\section*{Optimum bandwidth of a phase-locked clock multiplier}

A clock multiplier locks an oscillator of frequency $f_0=Nf_{\mathrm{ref}}$ to a reference of frequency $f_{\mathrm{ref}}$. Its loop bandwidth decides how much of the reference noise reaches the output and how much of the oscillator noise is removed. The problems below derive the bandwidth that gives the least phase variance and apply it to a multiplier with a noisy ring oscillator.

\paragraph{Conventions and premises.}
Phases are deviations from the ideal locked state, in radians. Spectral densities are one-sided, so a stationary deviation $x(t)$ of zero mean has the variance
\begin{equation}
\langle x^2\rangle=\int_0^\infty S_x(f)\,df .
\label{eq:onesided}
\end{equation}
Complex amplitudes multiply $e^{+j2\pi ft}$. The loop is linear and acts continuously in time. Two uncorrelated noise sources are present:
\begin{itemize}
\item The phase noise $\phi_{\mathrm{in}}$ at the phase detector input has the flat density $S_{\mathrm{in}}$. It contains the noise of the reference, the divider and the detector, all referred to that input.
\item The free-running oscillator has a white frequency deviation $\nu(t)$, in hertz, of density $K$.
\end{itemize}
Since $\dot\phi_{\mathrm{free}}=2\pi\nu$, the free-running phase has the amplitude $\nu/(jf)$ and the density $K/f^2$. With the radian kept as a label, $S_{\mathrm{in}}$ is in rad$^2$/Hz and $K$ in rad$^2\,$Hz.

\subsection*{Problem 1: Response of the first-order loop}

The phase detector delivers the voltage $v=K_P(\phi_{\mathrm{in}}-\phi/N)$, where $\phi$ is the output phase. This voltage shifts the angular frequency of the oscillator by $K_Vv$, with $K_P,K_V>0$. Find the response of $\phi$ to both noise sources.

\paragraph{Solution.}
The output phase advances through the control voltage and through the oscillator's own frequency noise:
\begin{equation}
\dot\phi=K_VK_P\left(\phi_{\mathrm{in}}-\frac{\phi}{N}\right)+2\pi\nu .
\label{eq:loop}
\end{equation}
Define the corner frequency $f_c$ by
\begin{equation}
2\pi f_c=\frac{K_PK_V}{N} .
\label{eq:corner}
\end{equation}
Then \eqref{eq:loop} becomes
\begin{equation}
\dot\phi+2\pi f_c\,\phi=2\pi f_cN\phi_{\mathrm{in}}+2\pi\nu .
\end{equation}
For complex amplitudes the derivative is a factor $j2\pi f$. Division by $2\pi(f_c+jf)$ gives
\begin{equation}
\phi=\frac{N\phi_{\mathrm{in}}}{1+jf/f_c}+\frac{\nu}{f_c+jf}
=\frac{N\phi_{\mathrm{in}}}{1+jf/f_c}+\frac{jf}{f_c+jf}\,\phi_{\mathrm{free}} .
\label{eq:response}
\end{equation}
The loop is a low-pass filter for the input noise and a high-pass filter for the free-running oscillator phase. Both filters have the same corner $f_c$, so one parameter controls both contributions.

\subsection*{Problem 2: Oscillator constant from period jitter}

A free-running ring oscillator has periods that scatter about $T_0=1/f_0$ with the rms deviation $\sigma_T$. Express $K$ through $\sigma_T$ and $f_0$, to first order in the phase deviation.

\paragraph{Solution.}
Successive rising edges occur when $2\pi f_0t+\phi_{\mathrm{free}}(t)$ has grown by $2\pi$. A period $T$ therefore satisfies $2\pi f_0T+\Delta=2\pi$, where $\Delta$ is the growth of $\phi_{\mathrm{free}}$ during that period. Hence
\begin{equation}
T-T_0=-\frac{\Delta}{2\pi f_0} .
\label{eq:period}
\end{equation}
To first order, $\Delta=\phi_{\mathrm{free}}(t+T_0)-\phi_{\mathrm{free}}(t)$. This difference multiplies each amplitude by $e^{j2\pi fT_0}-1$, whose squared magnitude is $4\sin^2(\pi fT_0)$. The variance of $\Delta$ is
\begin{equation}
\langle\Delta^2\rangle=\int_0^\infty 4\sin^2(\pi fT_0)\,\frac{K}{f^2}\,df
=4\pi KT_0\int_0^\infty\frac{\sin^2x}{x^2}\,dx ,
\end{equation}
with $x=\pi fT_0$. The last integral is $\pi/2$, so
\begin{equation}
\langle\Delta^2\rangle=2\pi^2KT_0 .
\label{eq:walk}
\end{equation}
The same calculation for any interval $\tau$ gives $2\pi^2K\tau$: the phase of the free ring performs a random walk. Insertion of \eqref{eq:walk} into \eqref{eq:period} yields
\begin{equation}
\sigma_T^2=\frac{2\pi^2K/f_0}{(2\pi f_0)^2}=\frac{K}{2f_0^3},
\qquad
K=2f_0^3\sigma_T^2 .
\label{eq:K}
\end{equation}

\subsection*{Problem 3: Output spectrum and phase variance}

Find the spectral density and the variance of the output phase in lock.

\paragraph{Solution.}
Uncorrelated contributions add in power. Let
\begin{equation}
S_0=N^2S_{\mathrm{in}}
\label{eq:S0}
\end{equation}
denote the input noise referred to the output. The squared magnitudes in \eqref{eq:response} give
\begin{equation}
S_\phi(f)=\frac{S_0}{1+(f/f_c)^2}+\frac{K}{f_c^2+f^2}
=\frac{S_0+K/f_c^2}{1+(f/f_c)^2} .
\label{eq:spectrum}
\end{equation}
The growth of $K/f^2$ towards low frequency has been replaced by a plateau of height $K/f_c^2$. The variance is therefore finite. With $f=f_cx$ and
\begin{equation}
\int_0^\infty\frac{dx}{1+x^2}=\frac{\pi}{2},
\end{equation}
equation \eqref{eq:onesided} gives
\begin{equation}
\sigma^2=\frac{\pi}{2}\left(S_0f_c+\frac{K}{f_c}\right) .
\label{eq:variance}
\end{equation}
The first term grows with bandwidth because more input noise passes. The second falls because the loop corrects the oscillator sooner.

The random walk of Problem 2 gives the second term a direct meaning. A free ring accumulates the variance $2\pi^2K\tau$ during a time $\tau$. This equals $\pi K/(2f_c)$ for
\begin{equation}
\tau_{\mathrm{eq}}=\frac{1}{4\pi f_c} .
\label{eq:taueq}
\end{equation}
In lock, the oscillator contributes as much variance as it would collect in free running during $\tau_{\mathrm{eq}}$.

\subsection*{Problem 4: The optimum bandwidth}

For fixed positive $S_0$ and $K$, find the corner frequency that minimises $\sigma^2$, and find the minimum.

\paragraph{Solution.}
Complete the square in \eqref{eq:variance}:
\begin{equation}
S_0f_c+\frac{K}{f_c}
=2\sqrt{KS_0}+\left(\sqrt{S_0f_c}-\sqrt{\frac{K}{f_c}}\right)^2 .
\end{equation}
The squared bracket is never negative. It vanishes when $S_0f_c=K/f_c$. The optimum corner is thus
\begin{equation}
f_{\mathrm{opt}}=\sqrt{\frac{K}{S_0}},
\label{eq:fopt}
\end{equation}
and the least variance is
\begin{equation}
\sigma_{\min}^2=\pi\sqrt{KS_0} .
\label{eq:vmin}
\end{equation}
This is the minimum over all $f_c>0$, and no other corner reaches it.

Two readings follow. First, the input and the oscillator contribute equal variances at the optimum. Secondly, \eqref{eq:fopt} is the condition $K/f_{\mathrm{opt}}^2=S_0$. On a plot of the two densities at the output, the optimum corner lies where the free-running oscillator line $K/f^2$ crosses the flat level $S_0$. The locked spectrum \eqref{eq:spectrum} then becomes
\begin{equation}
S_\phi(f)=\frac{2S_0}{1+(f/f_{\mathrm{opt}})^2},
\end{equation}
with a plateau at twice the input-noise level.

\subsection*{Problem 5: Cost of a wrong bandwidth}

The corner is set to $f_c=rf_{\mathrm{opt}}$. Find the increase in variance, the interval of $r$ in which the variance exceeds its minimum by at most a fraction $\varepsilon>0$, and the best choice when the corner may not exceed a limit $f_{\max}<f_{\mathrm{opt}}$.

\paragraph{Solution.}
With $f_c=r\sqrt{K/S_0}$, each term of \eqref{eq:variance} is a multiple of $\sqrt{KS_0}$. The ratio to the minimum is
\begin{equation}
\frac{\sigma^2}{\sigma_{\min}^2}=\frac12\left(r+\frac1r\right) .
\label{eq:penalty}
\end{equation}
It is unchanged when $r$ is replaced by $1/r$: a corner too low by some factor costs as much as one too high by the same factor.

The condition $\tfrac12(r+1/r)\le1+\varepsilon$ is equivalent to $r^2-2(1+\varepsilon)r+1\le0$. It holds between the roots
\begin{equation}
r_\pm=1+\varepsilon\pm\sqrt{\varepsilon(2+\varepsilon)},
\qquad r_+r_-=1 .
\label{eq:window}
\end{equation}
For the limited corner, differentiate \eqref{eq:variance}:
\begin{equation}
\frac{d\sigma^2}{df_c}=\frac{\pi}{2}\left(S_0-\frac{K}{f_c^2}\right) .
\end{equation}
This is negative for $f_c<f_{\mathrm{opt}}$. The variance falls all the way up to the limit, so the best permitted choice is $f_c=f_{\max}$.

\subsection*{Problem 6: Role of the multiplication factor}

The output frequency, $K$ and $S_{\mathrm{in}}$ are kept fixed, while $N$ is changed through the reference frequency. How do the optimum corner, the least variance and the required loop gain depend on $N$?

\paragraph{Solution.}
Put $S_0=N^2S_{\mathrm{in}}$ into \eqref{eq:fopt} and \eqref{eq:vmin}:
\begin{equation}
f_{\mathrm{opt}}=\frac1N\sqrt{\frac{K}{S_{\mathrm{in}}}},
\qquad
\sigma_{\min}^2=\pi N\sqrt{KS_{\mathrm{in}}} .
\label{eq:Nscaling}
\end{equation}
Halving $N$ doubles the optimum corner and halves the least variance. By \eqref{eq:corner}, the gain product needed at the optimum is
\begin{equation}
K_PK_V=2\pi Nf_{\mathrm{opt}}=2\pi\sqrt{\frac{K}{S_{\mathrm{in}}}} .
\label{eq:gain}
\end{equation}
The factor $N$ has cancelled. The same detector and oscillator gains remain optimal when the reference frequency is changed under these premises.

\subsection*{Problem 7: A clock multiplier with a noisy ring oscillator}

A model clock multiplier has a reference at 100 MHz and $N=$ 40. Its ring oscillator has an assumed free-running period jitter of 0.125 ps rms, caused by white frequency noise. The assumed input noise density is 2 × 10⁻¹⁴ rad$^2$/Hz, and the assumed oscillator gain $K_V/(2\pi)$ is 2 GHz/V.

\begin{enumerate}
\item Find the optimum corner, the least rms edge jitter and the detector gain.
\item Compare the optimum with corners at 4 MHz and 16 MHz.
\item Find the range of corners that keeps the variance within 10 \% of its minimum.
\item Find the least jitter after the reference frequency is doubled at the same output frequency, $K$ and $S_{\mathrm{in}}$.
\end{enumerate}

\paragraph{Solution.}
\emph{Noise constants.} The output frequency is 4 GHz. Equation \eqref{eq:K} gives $K=$ 2000 rad$^2\,$Hz, and \eqref{eq:S0} gives $S_0=$ 3.20 × 10⁻¹¹ rad$^2$/Hz. With single-sideband phase noise defined as $\mathcal L=S_\phi/2$, the free-running ring has -90.0 dBc/Hz at an offset of 1 MHz, and the input noise at the output has -108.0 dBc/Hz.

\emph{Part 1.} Equation \eqref{eq:fopt} places the optimum corner at
\begin{center}
$f_{\mathrm{opt}}=$ 7.91 MHz.
\end{center}
The least variance from \eqref{eq:vmin} is 7.95 × 10⁻⁴ rad$^2$, an rms phase of 0.0282 rad. To first order, a phase deviation $\phi$ displaces an edge by $-\phi/(2\pi f_0)$, so the rms edge jitter is
\begin{equation}
\sigma_t=\frac{\sigma}{2\pi f_0} .
\label{eq:jitter}
\end{equation}
Its minimum is 1.12 ps. The detector gain follows from \eqref{eq:corner} as
\begin{equation}
K_P=\frac{Nf_{\mathrm{opt}}}{K_V/(2\pi)} ,
\end{equation}
which is 0.158 V/rad. The equivalent free-running time \eqref{eq:taueq} is 10.1 ns, or 40.3 output periods.

\emph{Part 2.} The two terms of \eqref{eq:variance} and the jitter \eqref{eq:jitter} at the three corners are as follows.

\begin{center}
\begin{tabular}{cccc}
$f_c$ (MHz) & input part (rad$^2$) & ring part (rad$^2$) & $\sigma_t$ (ps)\\
\hline
4 & 2.01 × 10⁻⁴ & 7.85 × 10⁻⁴ & 1.25\\
7.91 & 3.97 × 10⁻⁴ & 3.97 × 10⁻⁴ & 1.12\\
16 & 8.04 × 10⁻⁴ & 1.96 × 10⁻⁴ & 1.26
\end{tabular}
\end{center}

At the lowest corner the ring supplies the larger part. At the highest corner the input noise does. If 4 MHz is an upper limit on the corner, Problem 5 makes that limit the best permitted setting. Its variance is 1.24 times the unconstrained minimum.

The corner frequency $f_c$ is varied in the plot of the phase variance and its two parts, with $S_0=$ 3.20 × 10⁻¹¹ rad$^2$/Hz and $K=$ 2000 rad$^2\,$Hz held fixed. The rising input part and the falling ring part cross at $f_{\mathrm{opt}}=$ 7.91 MHz, directly below the minimum of the total.

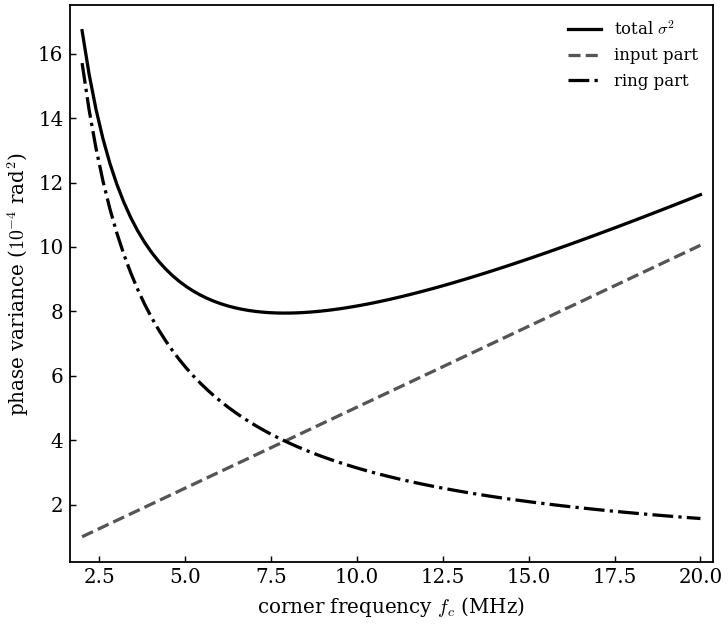

\emph{Part 3.} Equation \eqref{eq:window} gives $r_-=$ 0.642 and $r_+=$ 1.56. The corner may therefore lie between 5.07 MHz and 12.3 MHz. At fixed $N$ the corner is proportional to $K_PK_V$, so the same two factors bound the permitted drift of the gain product from its optimum.

\emph{Part 4.} Doubling the reference frequency halves $N$. By \eqref{eq:Nscaling}, the optimum corner moves to 15.8 MHz, and the least variance is halved. The least rms jitter falls by the factor $\sqrt2$ to 0.793 ps. By \eqref{eq:gain}, the detector gain found in Part 1 stays the right one.